The rotated self-energy contour: limits and scales for the 1s level of Pb⁸¹⁺

1. Premises

Set ħ = c = 1. An electron of mass m moves in the field of a fixed point nucleus, with x = Zα < 1. Its Dirac states ψ_n have energies ε_n, rest energy included. In Feynman gauge, to first order in α and all orders in x, the self-energy of a bound state a is

ΔE_a = (i/2π) ∫dω Σ_n ⟨an|I(ω)|na⟩/(Δ − ω + i0 sgn ε_n) − δm⟨a|β|a⟩,  (1)

I(ω) = α(1 − α₁·α₂) exp(i|ω|r₁₂)/r₁₂.

Here ω runs over the real axis, Δ = ε_a − ε_n and r₁₂ = |r₁ − r₂|. The vectors of Dirac matrices α₁ and α₂ act at r₁ and r₂, and the matrix element is the integral of ψ_a†(r₁)ψ_n†(r₂) I ψ_n(r₁)ψ_a(r₂). The sum includes both continua. It shares a covariant regulator with the mass counterterm δm, removed after subtraction. We study single terms of the sum.

2. Rotating the contour

Continue |ω| as ω on the right and as −ω on the left. The exponential then decays in the first and third quadrants, and the contour can turn counterclockwise onto ω = iy, the arcs vanishing by Jordan's lemma.

Predict: which poles does it cross?

The poles lie at ω = Δ + i0 sgn ε_n. Higher states put them in the second quadrant and negative-energy states in the fourth, so neither kind is crossed. States with 0 < ε_n < ε_a put them in the first, and each contributes (i/2π)(2πi)[−I(Δ)] = I(Δ).

For Δ = 0, the factor 1/(−ω + i0) is a principal value plus −iπδ(ω). Since I is even, the principal value drops out and leaves the half pole, ½I(0). Pairing y with −y in the remaining integral gives

ΔE_a = −(1/π) ∫₀^∞ dy Σ(Δ≠0) Δ⟨an|I(iy)|na⟩/(Δ² + y²)
  + Σ(0<ε_n<ε_a) ⟨an|I(Δ)|na⟩
  + ½ Σ(ε_n=ε_a) ⟨an|I(0)|na⟩ − δm⟨a|β|a⟩,  (2)

where I(iy) contains exp(−yr₁₂).

3. Two dimensionless parameters

The mass is the single dimensional input, so ΔE_a is αm times a function of x. Within one term, the gap enters through u = Δr₁₂. Substituting y = |Δ|t turns that term into ⟨an|I(0)W|na⟩, with the weight

W = f(|u|)/π for higher states,
W = ½ for degenerate states,
W = exp(iu) − f(u)/π for lower positive-energy states,
W = −f(u)/π for negative-energy states,

f(u) = ∫₀^∞ dt exp(−ut)/(1 + t²) = Ci(u) sin u + [π/2 − Si(u)] cos u.

Predict: a whole pole appears when a level passes below ε_a. Does W jump?

It does not. The cosine and sine integrals obey Ci(u) = ln u + C + O(u²) and Si(u) = u + O(u³), with C Euler's constant. For positive-energy states this gives

W = ½ − (u/π)(ln|u| + C − 1) + iuθ(u) + O(u²),

where θ is the unit step. The integral jumps from +½ to −½ just as the pole adds 1. The half pole is the common limit of both sides.

For large u, expanding 1/(1 + t²) gives

f(u) = 1/u − 2/u³ + O(1/u⁵).

A distant higher state therefore has weight 1/(π|u|), while a distant lower state keeps its oscillating pole term. For higher states the limiting forms ½ and 1/(π|u|) cross at |u| = 2/π, where the full weight is 0.248.

4. The width at small u

Predict: which terms of (2) can be complex?

A real symmetric kernel has a real matrix element, because exchanging r₁ and r₂ conjugates it. The imaginary part thus comes from the full poles, and the one-photon width is

−2 Im ΔE_a = −2α Σ(0<ε_n<ε_a) ⟨an|(1 − α₁·α₂) sin(Δr₁₂)/r₁₂|na⟩.

Expand sin(Δr₁₂)/r₁₂ = Δ − Δ³r₁₂²/6 + …. The dipole limit keeps the lowest surviving order in each of the two parts. In the charge part, orthogonality removes everything at this order except the cross term −2r₁·r₂ of r₁₂², leaving +Δ³|r_na|²/3, where r_na = ⟨n|r|a⟩. In the current part, the commutator i[H, r₁] = α₁ with the Dirac Hamiltonian gives −Δ³|r_na|². Each lower state contributes

−2α(1/3 − 1)Δ³|r_na|² = (4/3)αΔ³|r_na|².

The 1s level has no lower positive-energy state. Its width is zero, and its pole contribution is the half pole, summed over two spin projections. Call this P.

5. The 1s half pole

Define γ = √(1 − x²), λ = mx and τ = x/(1 + γ). The 1s energy is mγ, and the upper and lower components are

ψ ∝ r^(γ−1) exp(−λr) (χ, iτ σ·n χ),

with n the radial unit vector, σ the Pauli matrices and χ a constant spinor. The charge density ρ(r) is diagonal in spin. Since 2τ/(1 + τ²) = x, the current is the spin matrix xρ(r) σ×n.

Predict: which multipoles of 1/r₁₂ survive?

The charge selects the monopole 1/r_>, and the current selects the dipole r_</r_>², where r_< and r_> are the smaller and larger radius. The angular average of n₁ᵢn₂ⱼ(n₁·n₂) is δᵢⱼ/9. The spin sum over Cartesian unit vectors is Σⱼ(σ×eⱼ)² = 6. Their product is 2/3, so

P = (α/2)[⟨1/r_>⟩ − (2/3)x²⟨r_</r_>²⟩].

Both radii are averaged with probability proportional to r^s exp(−2λr), where s = 2γ. Put r_< = t r_> and integrate over r_>:

P = αmx h,  h = c₀ − (2/3)x²c₁,  (3)

c_k = [2Γ(2s + 1)/Γ(s + 1)²] ∫₀¹ dt t^(s+k)/(1 + t)^(2s+1).

Each integral and its partner under t → 1/t add up to a beta function, and their difference is elementary in the variable t/(1 + t)². With B = Γ(s + ½)/[√π Γ(s + 1)], this yields

c₀ = (1 − B)/s,  c₁ = [s + 1 − (3s + 1)B]/[s(s − 1)].

The formula for c₁ extends from s > 1 to all s > 0 by analytic continuation, its singularity at s = 1 being removable.

6. Weak and strong binding

For small x, s = 2 − x² − x⁴/4 + …. At s = 2 we have B = 3/8 and dB/ds = 7/16 − (3/4)ln 2. Hence

c₀ = 5/16 + (3/8)(1 − ln 2)x² + O(x⁴),  c₁ = 3/16 + O(x²).

Predict: the charge term grows with x, but the current term subtracts. Which wins?

The current wins narrowly, with coefficient 1/8 against 0.115:

h = 5/16 − (3 ln 2 − 2)x²/8 + h₄x⁴ + ….

The next order of the same expansion gives h₄ = c₀″/2 − c₀′/4 + (2/3)c₁′ = 0.0358, with primes denoting s-derivatives at s = 2. The quartic term equals the quadratic one in size at x = 0.526. The full expression (3) dips below 5/16 and returns to it at x = 0.472.

Compared with its series through x² and through x⁴, the full h = P/(αmx) follows both at small x, then turns upward and lies above them. The quadratic series keeps falling, while the quartic one reproduces the shallow dip but regains 5/16 only at x = 0.526. Lead, marked at x = 0.598, lies past the return point, where the x² correction alone has the wrong sign.

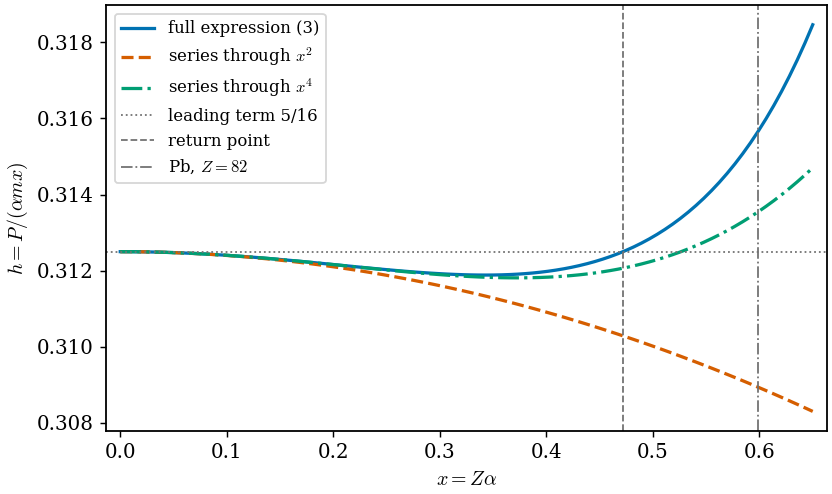

For x → 1, expand in s instead: B = 1 − 2s ln 2 + κs² + …, with κ = 2(ln 2)² + π²/6. Then

c₀ = 2 ln 2 − κs + O(s²),
c₁ = 2 − 2 ln 2 + (κ − 8 ln 2 + 2)s + O(s²),
h = (10 ln 2 − 4)/3 − (2/3)(5κ − 16 ln 2 + 4)γ + O(γ²).

So P approaches the finite value 0.977 αm, with a correction proportional to √(1 − x²). That correction matches the constant in size at γ = 0.247, which sets the scale of the strong-binding regime.

The two parameters are linked through the orbital length 1/λ. At r₁₂ = 1/λ, higher bound levels have |u| < (1 − γ)/x = τ, and the negative continuum has u ≥ 1/τ. For small x, τ ≈ x/2, so these two groups lie in opposite regimes of W. The ionisation threshold reaches the crossover |u| = 2/π at x = 4π/(π² + 4) = 0.906.

7. Numbers for Pb⁸¹⁺

For Z = 82, x = 0.598 and γ = 0.801. The orbital length is 0.645 pm. At that separation the crossover gap 2λ/π is 195 keV, above the binding energy m(1 − γ) = 102 keV. Since f decreases, the higher bound levels have weights there between ½ and f(τ)/π = 0.316.

Predict: does P lie above or below its leading term (5/16)αmx?

It lies above, although the x² correction is negative: lead is past the return point x = 0.472. Equation (3) gives

Charge part: 817.8 eV
Current part: −113.5 eV
Half pole P: 704.3 eV
Leading term: 697.3 eV
Series through the x² correction: 689.4 eV

The leading term is within 1.0 percent of P because two larger corrections nearly cancel: the charge part exceeds it by 120.5 eV, and the current part removes 113.5 eV. By (2), the 1s self-energy is real and equals this P plus the imaginary-axis integral with its mass counterterm subtracted.